For drift at constant mobility, the crossing time of a depleted layer is $W^2/(\mu V)$, so doubling the voltage halves it. A reverse-biased silicon p-i-n diode keeps the geometry, with a uniform field $V/W$ across a fixed width $W$, but the hole speed now approaches a limit $v_s$. The black curve includes this through a fitted mobility law with rough room-temperature values. Here $\mu$ is the low-field mobility, and $V$ is the reverse bias $V_R$ plus the built-in voltage $V_{bi}$.

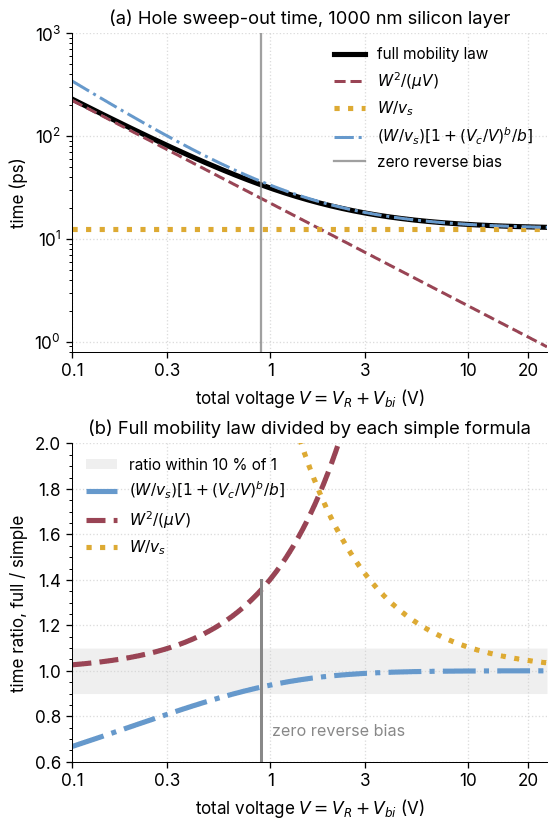

In panel (b), follow the dark red curve to where it leaves the grey band, near 0.3 V. That is left of the zero-reverse-bias line, so the constant-mobility formula is never good to 10 % in this diode under reverse bias. The opposite limit, $W/v_s$, enters the band only at about 10 V total.

The blue curve covers the gap. It is the first correction to the high-voltage limit,

$$t \approx \frac{W}{v_s}\left[1+\frac{u}{b}\right],\qquad u=\left(\frac{V_c}{V}\right)^b,$$

with $V_c = Wv_s/\mu = 1.78$ V and $b = 1.2$, the fitted sharpness of the crossover. At zero reverse bias $u = (1.78/0.9)^{1.2} \approx 2.3$, which is no small parameter. Yet read the blue curve at the grey line: it is still inside the band.

The reason is the exponent. The full law is $t=(W/v_s)(1+u)^{1/b}$, and with $b$ close to 1 this is almost a straight line in $u$. For $b=1$ the correction would be exact.

| Formula | Within 10 % of the full law, total $V$ |
|---|---|
| $W^2/(\mu V)$ | below about 0.3 V |
| $W/v_s$ | above about 10 V |
| corrected limit | above about 0.7 V |

For other widths, these voltages scale with $W$. The 10 V entry depends strongly on the fit: another hole fit, with $b=1$ and $V_c=1.95$ V, moves it to 19.5 V. Near zero bias, carriers spilling in from the contacts weaken the field mid-layer, so even the full law gives too short a time there.